# Choosing an avalanche layer

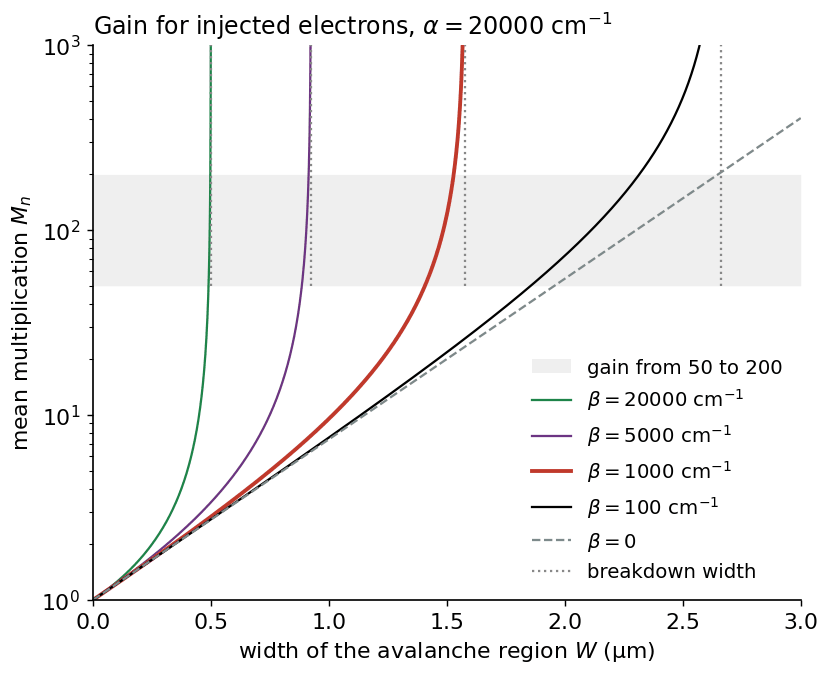

## Exercise

You are specifying a photodiode in which injected electrons are multiplied by impact ionisation. Four hypothetical materials are on offer. In all of them an electron creates $\alpha = 2\ \mathrm{µm^{-1}}$ new pairs per unit path; they differ in the hole coefficient $\beta$. All run at the same uniform field, so a thinner layer needs less voltage.

The mean gain must stay between 50 and 200, and growth controls the layer width only to ±0.04 µm. Which material gives the thinnest acceptable layer, and what nominal width do you order?

## Solution

The tolerance spans 0.08 µm, so a usable curve must stay inside the grey band for at least that horizontal distance.

Start from the left, where layers are thinnest. The green curve crosses the band almost vertically. The purple one takes about 0.03 µm, still too little. The red curve enters near 1.41 µm and leaves near 1.53 µm, a span of 0.12 µm. It passes. Black offers more room, but only in a thicker layer.

**Choose $\beta = 1000\ \mathrm{cm^{-1}}$ and order the middle of its span, 1.47 µm.** Layers will then fall between 1.43 and 1.51 µm, all inside the band and short of the red curve's breakdown line.

Why do such weakly ionising holes decide the tolerance? In this model, the fractional change of the gain $M_n$ with width $W$ is

$$\frac{1}{M_n}\frac{dM_n}{dW} = (\alpha-\beta) + \beta M_n .$$

The hole coefficient is multiplied by the gain itself. For red at $M_n = 100$, the terms are 1.9 and 10 µm⁻¹: a width error of 0.01 µm shifts the gain by about 12 %. When comparing materials for high gain, therefore, compare $\beta M_n$ with $\alpha$, not just $\beta$ with $\alpha$.

The model lets carriers ionise from birth. Real ones must first gain energy from the field, which shifts these widths, so 1.47 µm is a choice within the model, not a fabrication value.